\section*{When a thermoelectric cooler beats direct attachment}

A processor releases the heat $Q$. It can sit directly on an air-cooled heat sink, or a thermoelectric module can be placed between the two. The module pumps heat away from the chip, but its electrical power also has to leave through the sink and raises the sink temperature. The break-even load is the load at which these two effects cancel.

\subsection*{Conventions and result}

The sink has thermal resistance $R_s$ to ambient at absolute temperature $T_a$. With direct attachment the chip temperature is
\begin{equation}
T_0=T_a+R_sQ .
\label{direct}
\end{equation}
With the module in place the chip side is at $T_c$ and the sink side at $T_h$. The module has Seebeck coefficient $S$, electrical resistance $R$ and thermal conductance $K$, each counted for the whole module. A current $I>0$ pumps heat from chip to sink. All of $Q,T_a,R_s,S,R,K$ are positive. The cooler wins if $T_c<T_0$. The dimensionless feedback is
\begin{equation}
u=R_sSI .
\label{udef}
\end{equation}

The result is that some current makes the cooler win if and only if
\begin{equation}
Q<\max_{0<u<1}G(I),\qquad
G(I)=SIT_0-\frac{I^2R}{2}-\frac{KR_sRI^2}{1-R_sSI}.
\label{result}
\end{equation}
For small feedback at the optimum current this becomes
\begin{equation}
Q<\frac{S^2T_0^2}{2R(1+2KR_s)} .
\label{small}
\end{equation}
Both right-hand sides contain $Q$ through $T_0$.

\subsection*{First derivation: heat balances at two nodes}

Take the lumped module laws as premises. The heat drawn from the chip and the heat delivered to the sink are
\begin{equation}
Q=SIT_c-\frac{I^2R}{2}-K(T_h-T_c),
\label{cold}
\end{equation}
\begin{equation}
Q_h=SIT_h+\frac{I^2R}{2}-K(T_h-T_c),\qquad T_h=T_a+R_sQ_h .
\label{hot}
\end{equation}
Their difference is the electrical power,
\begin{equation}
P=Q_h-Q=SI(T_h-T_c)+I^2R .
\label{power}
\end{equation}
Since $T_h=T_a+R_s(Q+P)$, the sink side lies above the direct-attachment temperature by $R_sP$.

\textbf{Step 1: measure temperatures from $T_0$.} Let $x=T_c-T_0$ and $y=T_h-T_0$. Then $y=R_sP$ gives
\begin{equation}
(1-u)\,y=R_sI(RI-Sx).
\label{y}
\end{equation}
For $0<u<1$, insert $y$ into the chip balance (\ref{cold}). The terms without $x$ add up to $G(I)$. The factor of $x$ is $SI+K+Ku/(1-u)=SI+K/(1-u)$. Therefore
\begin{equation}
T_c-T_0=\frac{Q-G(I)}{SI+K/(1-u)} .
\label{x}
\end{equation}
The denominator is positive, so at this current the cooler wins exactly when $Q<G(I)$.

\textbf{Step 2: check that the state is physical.} Solving (\ref{cold}) and (\ref{hot}) for the chip temperature gives
\begin{equation}
T_c=\frac{(1-u+R_sK)\left(Q+\frac{1}{2}I^2R\right)+K\left(T_a+\frac{1}{2}R_sI^2R\right)}{K+SI(1-u)} .
\label{Tc}
\end{equation}
It is positive for $0<u<1$. The sink balance, written as $(1-u+R_sK)T_h=T_a+\frac{1}{2}R_sI^2R+R_sKT_c$, then makes $T_h$ positive too.

\textbf{Step 3: exclude the other currents.} Suppose $u\ge 1$. The sink balance reads
\begin{equation}
(1-u)T_h=T_a+\frac{R_sI^2R}{2}-R_sK(T_h-T_c).
\label{exclude}
\end{equation}
The left side is not positive, so $T_h>T_c$. Then $P>0$ and $y>0$, and (\ref{y}) requires $RI-Sx\le0$. Hence $x\ge RI/S>0$ and the cooler loses.

For $I\le0$, the chip balance gives $K(T_c-T_h)=Q+S|I|T_c+I^2R/2>0$. Equation (\ref{power}) then gives $P\ge0$, so $T_h\ge T_0$ and $T_c>T_0$. The cooler loses again.

\textbf{Step 4: choose the best current.} Differentiating twice,
\begin{equation}
\frac{d^2G}{dI^2}=-R-\frac{2KR_sR}{(1-u)^3}<0 .
\label{concave}
\end{equation}
Also $G(0)=0$, the initial slope is $ST_0>0$, and $G\to-\infty$ as $u\to1$. There is one maximum and it is positive. A winning current exists exactly when $Q$ lies below it, which is (\ref{result}).

For small feedback, set $1-u$ to 1 in $G$. The derivative $ST_0-IR(1+2KR_s)$ vanishes at
\begin{equation}
I_0=\frac{ST_0}{R(1+2KR_s)},
\label{I0}
\end{equation}
and the value of $G$ there is the right side of (\ref{small}).

\subsection*{Second derivation: march through the legs and compare ambients}

This route starts from the temperature field inside the module. It fixes the chip temperature and the load, and asks which ambient temperature each assembly requires. The assembly that tolerates the warmer ambient is the better one.

\textbf{Step 1: integrate from the chip side.} Let the module have $n$ legs, electrically in series and thermally in parallel. Each has length $\ell$, cross-section $A$, resistivity $\rho$, thermal conductivity $\kappa$ and a Seebeck coefficient of magnitude $\alpha$. The sign of the coefficient alternates with the direction of the current, so every leg carries Peltier heat towards the sink. With constant $\alpha$ there is no Thomson heat, and the steady heat equation is
\begin{equation}
\kappa A\,\frac{d^2T}{dz^2}+\frac{I^2\rho}{A}=0,\qquad 0<z<\ell ,
\label{heat}
\end{equation}
with $z=0$ at the chip side. Define
\begin{equation}
S=n\alpha,\qquad R=\frac{n\rho\ell}{A},\qquad K=\frac{n\kappa A}{\ell}.
\label{params}
\end{equation}
The heat entering at the chip side is $Q=SIT_c-n\kappa A\,T'(0)$. This fixes the initial slope, and integration gives
\begin{equation}
T'(z)=\frac{SIT_c-Q}{n\kappa A}-\frac{I^2\rho z}{\kappa A^2}.
\label{slope}
\end{equation}
A second integration over the leg gives the temperature rise
\begin{equation}
\Theta=T_h-T_c=\frac{1}{K}\left(SIT_c-\frac{I^2R}{2}-Q\right).
\label{Theta}
\end{equation}
The slope at $z=\ell$ gives the heat leaving the module,
\begin{equation}
Q_h=SIT_h-n\kappa A\,T'(\ell)=Q+SI\Theta+I^2R .
\label{Qh}
\end{equation}

\textbf{Step 2: compare the ambients.} With the module, the ambient has to be $T_h-R_sQ_h$. With direct attachment at the same chip temperature it has to be $T_c-R_sQ$. The gain in tolerated ambient is
\begin{equation}
g(T_c)=(T_h-R_sQ_h)-(T_c-R_sQ)=(1-u)\Theta-R_sRI^2 .
\label{gain}
\end{equation}
If the module assembly runs in the actual ambient $T_a$, then $g(T_c)=T_a+R_sQ-T_c=T_0-T_c$. The cooler wins exactly when the gain at its own chip temperature is positive.

\textbf{Step 3: move the test to the known temperature $T_0$.} The ambient required by the module assembly is
\begin{equation}
T_{\mathrm{req}}(T_c)=T_c-R_sQ+g(T_c),\qquad
\frac{dT_{\mathrm{req}}}{dT_c}=1+\frac{(1-u)SI}{K}.
\label{req}
\end{equation}
For $0<u<1$ it rises with $T_c$, and it is negative at $T_c=0$. One positive chip temperature therefore belongs to the ambient $T_a$. It lies below $T_0$ exactly when $T_{\mathrm{req}}(T_0)>T_a$, that is, when $g(T_0)>0$. By (\ref{gain}) and (\ref{Theta}) this means
\begin{equation}
\frac{1}{K}\left(SIT_0-\frac{I^2R}{2}-Q\right)>\frac{R_sRI^2}{1-u},
\label{final2}
\end{equation}
which is $Q<G(I)$.

\textbf{Step 4: exclude the other currents.} For $u\ge1$ a positive gain needs $\Theta<0$. Equations (\ref{Theta}) and (\ref{Qh}) also give $Q_h=SIT_h+I^2R/2-K\Theta$, which then exceeds $SIT_h$. The required ambient would be below $(1-u)T_h\le0$, contrary to $T_a>0$. For $I\le0$, (\ref{Theta}) gives $\Theta<0$ while $1-u\ge1$, so the gain is negative.

\textbf{Step 5: bound the best value.} On $0<u<1$ the function $G$ is continuous, starts at zero with positive slope and tends to $-\infty$ as $u\to1$. It attains a maximum, and (\ref{result}) follows. To obtain the small-feedback form, let $b=R(1+2KR_s)/2$ and complete the square:
\begin{equation}
G(I)=\frac{S^2T_0^2}{4b}-b\,(I-I_0)^2-KR_sRI^2\,\frac{u}{1-u},\qquad I_0=\frac{ST_0}{2b}.
\label{square}
\end{equation}
The last two terms are never positive, and the last is negative for $I>0$. Evaluating $G$ at $I_0$ gives a lower bound. With $u_0=R_sSI_0<1$,
\begin{equation}
1-\frac{2KR_s}{1+2KR_s}\,\frac{u_0}{1-u_0}\;\le\;\frac{\max G}{S^2T_0^2/(4b)}\;<\;1 .
\label{bounds}
\end{equation}
As $u_0\to0$ both bounds meet, which proves (\ref{small}) and shows that it overestimates the limit.

\subsection*{What each route assumes}

Both routes assume a steady state, a uniform chip temperature, and parameters $S$, $R$, $K$ and $R_s$ that do not depend on temperature or current. All of $Q$ passes through the module, and all of $Q+P$ passes through the sink. Direct attachment uses the same $R_s$, and the joints add no thermal resistance.

The first route takes the lumped laws (\ref{cold}) and (\ref{hot}) as premises, including the equal split of Joule heat. It needs no picture of the interior and holds for any module that obeys these laws.

The second route derives the lumped laws. For this it assumes one-dimensional legs of equal geometry, constant $\alpha$ in magnitude, constant $\rho$ and $\kappa$, no heat exchange through the side walls, and no electrical contact resistance.

Small feedback is assumed in neither route until (\ref{small}) is formed.

\subsection*{Solving for the load itself}

Because $T_0$ contains $Q$, insert (\ref{direct}) into $Q<G(I)$, collect $Q$ on the left and divide by $1-u$. With $w=u/(1-u)$, which runs from zero to infinity, the break-even load is
\begin{equation}
Q^*=\frac{T_a}{R_s}\max_{w>0}\left[w-\frac{R}{2R_sS^2T_a}\,\frac{w^2}{1+w}-\frac{w^2}{ZT_a}\right],\qquad Z=\frac{S^2}{KR}.
\label{Qstar}
\end{equation}
The bracket is concave, starts with slope 1 and tends to $-\infty$, so $Q^*$ is positive and unique. The cooler can win exactly for $Q<Q^*$. Dropping the middle term, which is negative, leaves a parabola in $w$ and the bound
\begin{equation}
Q^*<\frac{ZT_a^2}{4R_s}.
\label{Zbound}
\end{equation}
Shorter legs lower $R$ at fixed $S$ and $Z$. They raise the bracket at every $w$, and so they raise $Q^*$ towards this bound.

In the small-feedback form, let $a=S^2/[2R(1+2KR_s)]$. Break-even is then $Q=aT_0^2$, and for $4aR_sT_a<1$
\begin{equation}
T_0=\frac{1-\sqrt{1-4aR_sT_a}}{2aR_s},\qquad Q=\frac{T_0-T_a}{R_s}.
\label{quadratic}
\end{equation}
The minus sign is required because $u_0=2aR_sT_0$ has to be below 1.

\subsection*{Worked example: a 100 W processor}

The ambient is at 300 K and the sink has an assumed resistance of 0.2 K/W. Direct attachment gives $T_0=$ 320 K. The model module has an assumed 254 legs of Bi$_2$Te$_3$, each with an assumed square cross-section of side 1.4 mm. The assumed Seebeck magnitude is 0.2 mV/K and the assumed resistivity is 0.001 $\Omega\,$cm.

The lattice thermal conductivity is 1.6 W/(m\,K), a compiled value for 300 K (Toher 2017), used here at all leg temperatures. An assumed electronic part of 0.6 W/(m\,K) is added. Equation (\ref{params}) gives $S=$ 0.0508 V/K, and $ZT_a=$ 0.545. Two assumed leg lengths are compared. The last two rows refer to the current that minimises $T_c$ in (\ref{Tc}) for $0<u<1$; the power is $P=y/R_s$ from (\ref{y}).

\begin{center}
\begin{tabular}{lcc}
\hline
Leg length (mm) & 1 & 0.4 \\
\hline
$R$ ($\Omega$) & 1.30 & 0.518 \\
$K$ (W/K) & 1.10 & 2.74 \\
$u_0$ at the processor load & 0.0886 & 0.152 \\
$\max G$ at the processor load (W) & 68.9 & 112 \\
Right side of (\ref{small}) at this load (W) & 70.9 & 122 \\
Break-even load $Q^*$ (W) & 66.1 & 114 \\
Break-even load from (\ref{quadratic}) (W) & 68.1 & 126 \\
Lowest $T_c$ at the processor load (K) & 338.9 & 316.8 \\
Electrical power $P$ there (W) & 105 & 104 \\
\hline
\end{tabular}
\end{center}

With the longer legs, $\max G$ is below the processor load. No current helps, and the best attainable chip temperature is above $T_0$. With the shorter legs the inequality is met, and the chip can run 3.2 K below $T_0$ at the price of the listed electrical power. The bound (\ref{Zbound}) for both modules is 205 W. These results belong to the model, since they rest on its assumed parameters.

The plot below shows the break-even load against leg length, from (\ref{Qstar}) and from the small-feedback form (\ref{quadratic}), with the ambient at 300 K, the sink at 0.2 K/W, and the number, cross-section and material of the legs held fixed. The full result crosses the processor load between the two leg lengths of the table and rises towards the bound (\ref{Zbound}) as the legs get shorter. The small-feedback form lies above it throughout and, for the shortest legs shown, even exceeds the bound.

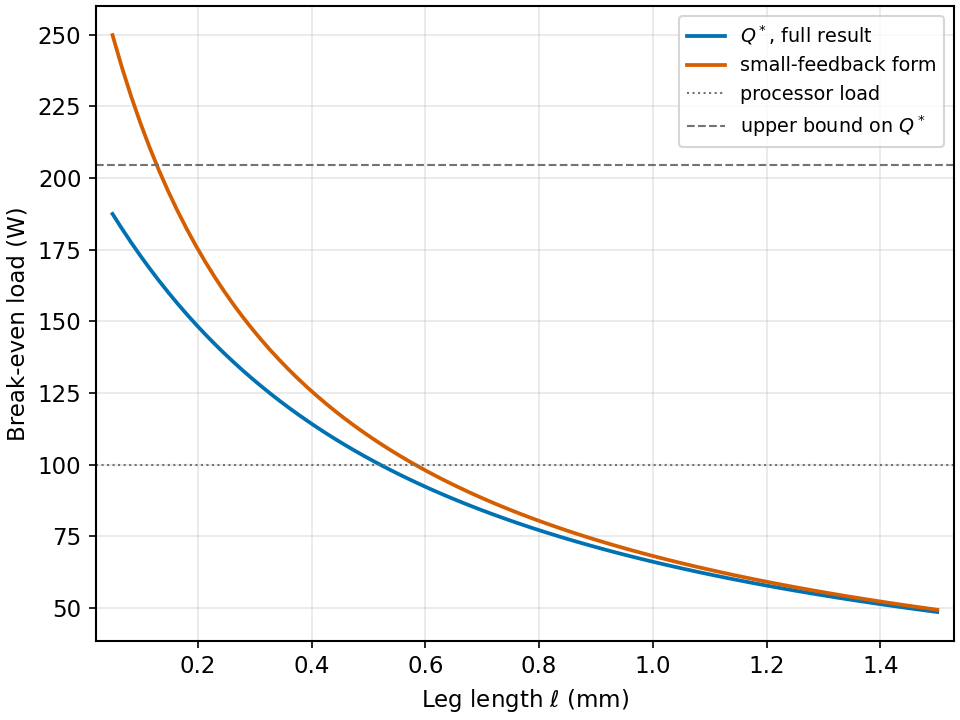

To apply the criterion to another design, compute $T_0$ at the intended load, insert it into $G(I)$, and compare the maximum with that load. If $Q$ already exceeds the right side of (\ref{small}), the upper bound in (\ref{bounds}) rules the cooler out without a search over current.